\section{Ion energy width under a radio-frequency bias}

An atomic layer etching step with ions works inside an energy window. Let $E_a$ be the threshold energy for removing the modified surface layer and $E_b>E_a$ the threshold for sputtering the material beneath it. An ion with energy between $E_a$ and $E_b$ can remove the layer without sputtering what lies below. A radio-frequency (rf) bias spreads the ion energies, and the spread has to fit into this window. The derivation below gives the spread, and from it the lowest bias frequency that meets the requirement.

\subsection{Premises and conventions}

The sheath edge is at $x=0$ and the surface at $x=s$. Ions have mass $M$ and charge $+e$. The voltage drop across the sheath, counted positive when it accelerates ions towards the surface, is
\begin{equation}
V(t)=V_0+V_1\sin\omega t ,\qquad 0<V_1<V_0 .
\end{equation}
Here $V_0$ is the mean and $V_1$ the amplitude, which is half the peak-to-peak value. The premises are:
\begin{enumerate}
\item The sheath width $s$ is constant in time.
\item The field has the Child-law shape at each instant,
\begin{equation}
E(x,t)=\frac{4V(t)}{3s}\left(\frac{x}{s}\right)^{1/3},
\label{field}
\end{equation}
whose integral from $0$ to $s$ is $V(t)$.
\item Ions cross the sheath without collisions. They start at $x=0$ with zero speed and move off at once.
\item Ions reach the surface at every phase of the rf cycle.
\item An ion spends many rf periods in the sheath. The ratio $r=V_1/V_0<1$ stays fixed while the number of periods grows.
\end{enumerate}
The width $\Delta E$ is the difference between the highest and the lowest energy at the surface.

\subsection{Scaled equation of motion}

With the mean voltage alone, energy conservation gives the speed at $x$ as
\begin{equation}
v_0(x)=v_s\left(\frac{x}{s}\right)^{2/3},\qquad v_s=\sqrt{\frac{2eV_0}{M}} ,
\label{speed}
\end{equation}
because the potential drop up to $x$ is $V_0(x/s)^{4/3}$. The transit time in the mean field is
\begin{equation}
\tau=\int_0^s\frac{dx}{v_0(x)}=\frac{s}{v_s}\int_0^1 z^{-2/3}\,dz=\frac{3s}{v_s}.
\end{equation}
Measure position by $\xi=x/s$, time by $u=t/\tau$ and frequency by $\beta=\omega\tau$. The ratio $\beta/2\pi$ is the number of rf periods in the time $\tau$, so premise 5 means large $\beta$. Newton's law with the field (\ref{field}) reads
\begin{equation}
\frac{d^2\xi}{du^2}=\frac{4eV_0\tau^2}{3Ms^2}\,\xi^{1/3}(1+r\sin\beta u)
=6\,\xi^{1/3}(1+r\sin\beta u),
\label{newton}
\end{equation}
since $\tau^2=9s^2M/(2eV_0)$.

Let $q=\xi^{1/3}$, let a prime denote $d/du$, and let $p=\xi'=3q^2q'$ be the scaled velocity. The kinetic energy is
\begin{equation}
K=\frac{M}{2}\frac{s^2}{\tau^2}p^2=\frac{eV_0}{9}\,p^2 .
\label{kin}
\end{equation}

\subsection{Bounds on the motion}

The force in (\ref{newton}) is positive for $\xi>0$ because $r<1$, so $p>0$ after the start. Multiplying (\ref{newton}) by $2p$ gives
\begin{equation}
\frac{d(p^2)}{d\xi}=12\,\xi^{1/3}(1+r\sin\beta u).
\end{equation}
The last factor lies between $1-r$ and $1+r$. Integration from $\xi=0$ gives
\begin{equation}
9(1-r)\xi^{4/3}\le p^2\le 9(1+r)\xi^{4/3}.
\end{equation}
With $p=3q^2q'$ and $\xi^{4/3}=q^4$ this becomes
\begin{equation}
\sqrt{1-r}\le q'\le\sqrt{1+r}.
\label{bounds}
\end{equation}
Thus $q$ rises from 0 to 1 at a bounded rate, and the scaled transit time is at most $1/\sqrt{1-r}$. These bounds do not depend on $\beta$ or on the entry phase.

\subsection{Separating the fast oscillation}

The rf force makes the ion velocity oscillate. Define a velocity from which the leading oscillation has been removed:
\begin{equation}
w=p+\frac{6r}{\beta}\,q\cos\beta u .
\label{wdef}
\end{equation}
Its derivative follows from $p'=6q(1+r\sin\beta u)$. The two terms with $\sin\beta u$ cancel, which leaves
\begin{equation}
w'=6q+\frac{6r}{\beta}\,q'\cos\beta u .
\end{equation}
Now consider $B=w^2-9q^4$, the scaled sum of the kinetic energy of this smoothed motion and the mean potential energy. Since $36q^3q'=12qp$,
\begin{equation}
B'=2ww'-12qp=12q(w-p)+\frac{12r}{\beta}wq'\cos\beta u .
\end{equation}
Inserting $w-p$ from (\ref{wdef}) gives
\begin{equation}
B'=\frac{12r}{\beta}\left(6q^2+wq'\right)\cos\beta u .
\label{bprime}
\end{equation}
Next, replace $w$ by $3q^2q'+(6r/\beta)q\cos\beta u$:
\begin{equation}
B'=\frac{36r}{\beta}\,S\cos\beta u+\frac{72r^2}{\beta^2}\,qq'\cos^2\beta u,
\qquad S=2q^2+q^2q'^2 .
\label{bsplit}
\end{equation}

The second term integrates to a quantity of order $1/\beta^2$, because $q$, $q'$ and the transit time are bounded. The first term needs one integration by parts:
\begin{equation}
\int S\cos\beta u\,du=\frac{1}{\beta}\Big[S\sin\beta u\Big]-\frac1\beta\int S'\sin\beta u\,du .
\end{equation}
To obtain $S'$, write $p=3q^2q'$ in (\ref{newton}), which gives $(q^2q')'=2q(1+r\sin\beta u)$. Hence
\begin{equation}
S'=2qq'\left(4+2r\sin\beta u-q'^2\right).
\label{sprime}
\end{equation}
By (\ref{bounds}) both $S$ and $S'$ are bounded, so the integral is of order $1/\beta$ and the first term of (\ref{bsplit}) also contributes at order $1/\beta^2$. At the sheath edge $q=p=w=0$, so $B=0$ there. At the surface, where $q=1$,
\begin{equation}
w^2=9+O(\beta^{-2}),\qquad w=3+O(\beta^{-2}).
\end{equation}
The positive root applies because $p\ge3\sqrt{1-r}$ at the surface, while $w-p$ is of order $1/\beta$.

\subsection{Energy at the surface}

Let $\varphi$ be the rf phase $\omega t$ at arrival. Equation (\ref{wdef}) with $q=1$ gives
\begin{equation}
p=3-\frac{6r}{\beta}\cos\varphi+O(\beta^{-2}).
\end{equation}
Squaring and using (\ref{kin}) yields
\begin{equation}
K=eV_0-\frac{4eV_1}{\beta}\cos\varphi+eV_0\,O(\beta^{-2}).
\label{energy}
\end{equation}
By premise 4 the cosine takes all values from $-1$ to $1$. The width is therefore $8eV_1/\beta$ to leading order, and with $\beta=3\omega s/v_s$
\begin{equation}
\boxed{\;\Delta E=\frac{8eV_1}{3\omega s}\sqrt{\frac{2eV_0}{M}}\;}
\label{width}
\end{equation}

The factors have a direct reading. The rf field amplitude at the surface is $E_1=4V_1/(3s)$. It produces a velocity oscillation of amplitude $eE_1/(M\omega)$. Multiplying by $Mv_s$ gives the energy amplitude, and twice that is (\ref{width}). At fixed $V_0$, $V_1$, $s$ and $\omega$, the width falls with ion mass as $M^{-1/2}$.

\subsection{An independent check for weak modulation}

For $r\ll1$ the width can be found at any $\beta$ by a different route. The energy at the surface equals the work done by the field along the path. To first order in $r$, the phase in the rf term may be taken from the motion in the mean field, since the change of path alters that term at order $r^2$. In the mean field $q$ grows at unit rate, so an ion arriving at phase $\varphi$ passes $q$ at phase $\varphi-\beta(1-q)$. With $\xi^{1/3}d\xi=3q^3dq$,
\begin{equation}
K=eV_0+4eV_1\int_0^1q^3\sin\left[\varphi-\beta(1-q)\right]dq .
\label{work}
\end{equation}
The integral is a sinusoid in $\varphi$. Its amplitude follows from the complex integral
\begin{equation}
H(\beta)=4\int_0^1q^3e^{-i\beta(1-q)}dq ,
\end{equation}
which three integrations by parts and a final elementary integral turn into
\begin{equation}
H=4\left[-\frac{i}{\beta}+\frac{3}{\beta^2}+\frac{6i}{\beta^3}-\frac{6}{\beta^4}\left(1-e^{-i\beta}\right)\right].
\label{transfer}
\end{equation}
The width to first order in $V_1$ is $2eV_1|H|$. Taking the modulus and expanding for large $\beta$ gives
\begin{equation}
2eV_1|H|=\frac{8eV_1}{\beta}\left[1-\frac{3}{2\beta^2}+O(\beta^{-3})\right].
\label{correction}
\end{equation}
The leading term agrees with (\ref{width}).

\section{The lowest usable bias frequency}

\subsection{Fitting the width into the window}

To leading order, (\ref{energy}) places the ion energies symmetrically about $eV_0$. They all lie between $E_a$ and $E_b$ if
\begin{equation}
eV_0-\frac{\Delta E}{2}\ge E_a\quad\mbox{and}\quad eV_0+\frac{\Delta E}{2}\le E_b .
\end{equation}
Both conditions together read
\begin{equation}
\Delta E\le W,\qquad W=2\min\left(eV_0-E_a,\;E_b-eV_0\right).
\end{equation}
This requires $E_a<eV_0<E_b$. Inserting (\ref{width}) and solving for the frequency gives
\begin{equation}
\boxed{\;\omega\ge\omega_{\min}=\frac{8eV_1}{3sW}\sqrt{\frac{2eV_0}{M}}\;}
\label{bound}
\end{equation}
The ordinary frequency is $f_{\min}=\omega_{\min}/2\pi$. If $eV_0$ is at the centre of the window, $W=E_b-E_a$. For $eV_0$ off centre, the usable width is twice the distance to the nearer threshold.

At the bound, $\beta=8eV_1/W$. The premise of many rf periods per transit therefore holds at the bound itself when $W\ll8eV_1$.

\subsection{Sheath width from the ion current}

The width $s$ can be replaced by the ion current density $j$ if the mean field and the ion charge obey Poisson's equation with the speed (\ref{speed}). This is a further premise. The charge density is $j/v_0$, so
\begin{equation}
j=\varepsilon_0v_0\frac{dE_0}{dx}
=\varepsilon_0v_s\left(\frac{x}{s}\right)^{2/3}\frac{4V_0}{9s^2}\left(\frac{x}{s}\right)^{-2/3}
=\frac{4\varepsilon_0v_sV_0}{9s^2},
\end{equation}
where $E_0$ is the field (\ref{field}) at $V=V_0$. The position cancels, as a steady current requires. Hence
\begin{equation}
s=\sqrt{\frac{4\varepsilon_0v_sV_0}{9j}} ,
\label{child}
\end{equation}
and substitution into (\ref{bound}) gives
\begin{equation}
\omega_{\min}=\frac{4eV_1}{W}\sqrt{\frac{j}{\varepsilon_0}}\left(\frac{2e}{MV_0}\right)^{1/4}.
\label{boundj}
\end{equation}
At fixed current density and voltages, the bound scales as $M^{-1/4}$. The weaker mass dependence arises because a heavier ion also makes the sheath thinner.

\subsection{Choosing the mean voltage}

Keep $j$ and $V_1$ fixed and vary $V_0$. Below the centre of the window, (\ref{boundj}) is proportional to $V_0^{-1/4}/(eV_0-E_a)$, which falls as $V_0$ rises. Above the centre it is proportional to $V_0^{-1/4}/(E_b-eV_0)$, whose logarithmic derivative is
\begin{equation}
-\frac{1}{4V_0}+\frac{e}{E_b-eV_0}.
\end{equation}
This is positive when $5eV_0>E_b$, which holds there because $eV_0\ge(E_a+E_b)/2>E_b/2$. The lowest frequency bound is thus reached with $eV_0$ at the centre of the window.

\section{Numerical illustration: krypton ions on oxidised tungsten}

Consider a model of a tungsten film with an oxidised surface layer, bombarded by Kr$^+$ ions of mass 83.798 amu under a bias at 40 MHz. The following parameters are assumed: a threshold $E_a=$ 35 eV for removing the oxidised layer, a threshold $E_b=$ 45 eV for sputtering the metal, an rf sheath amplitude $V_1=$ 30 V, and an ion current density $j=$ 0.5 mA/cm$^2$. The results belong to this model.

\begin{enumerate}
\item \textbf{Mean voltage.} The centre of the window gives $V_0=$ 40 V, and the usable width is $W=$ 10 eV. The ratio $r=V_1/V_0$ is 0.750, below 1 as required.
\item \textbf{Ion speed and sheath width.} Equation (\ref{speed}) gives $v_s=$ 9.60 km/s. Equation (\ref{child}) gives $s=$ 0.550 mm.
\item \textbf{Rf periods per transit.} The mean-field transit time is $\tau=$ 172 ns. This corresponds to $\beta=$ 43.2, or 6.87 rf periods.
\item \textbf{Energy width.} Equation (\ref{width}) gives $\Delta E=$ 5.56 eV. The ion energies extend from 37.2 eV to 42.8 eV, inside the window.
\item \textbf{Lowest frequency.} Equation (\ref{bound}) gives $f_{\min}=$ 22.2 MHz. The chosen bias frequency lies above this bound.
\end{enumerate}

The part of the width that is linear in $V_1$ can also be evaluated at this $\beta$ from (\ref{transfer}), without the large-$\beta$ expansion. It is 5.55 eV, which is lower than the leading-order value by 0.085 percent. In this model the bias at 40 MHz therefore meets the window condition to leading order, and at the same voltages and current density the frequency could be lowered to $f_{\min}$ before the computed width fills the window.

How far can the bias frequency be lowered before the ion energies leave the window? The plot shows the highest and lowest energies at the surface to leading order, $eV_0\pm\Delta E/2$, against the frequency for Kr$^+$ ions, with $V_0=$ 40 V, $V_1=$ 30 V and $j=$ 0.5 mA/cm$^2$ held fixed. The two curves move apart as the frequency falls, and they reach the thresholds $E_a$ and $E_b$ together at $f_{\min}=$ 22.2 MHz.

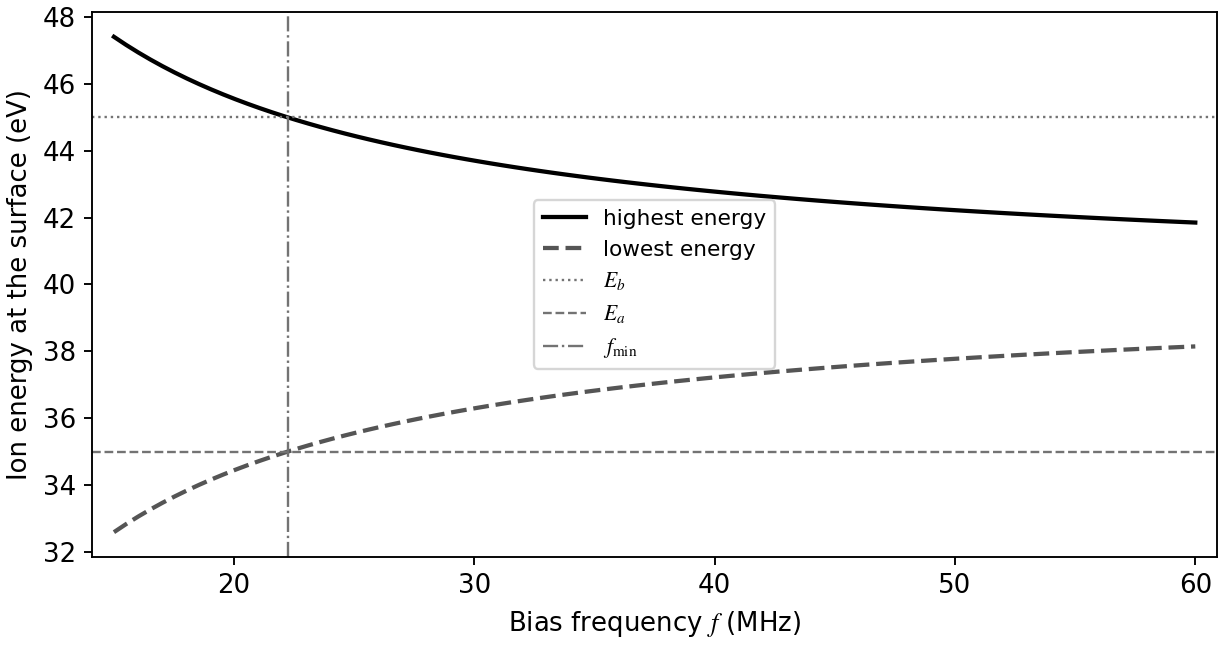

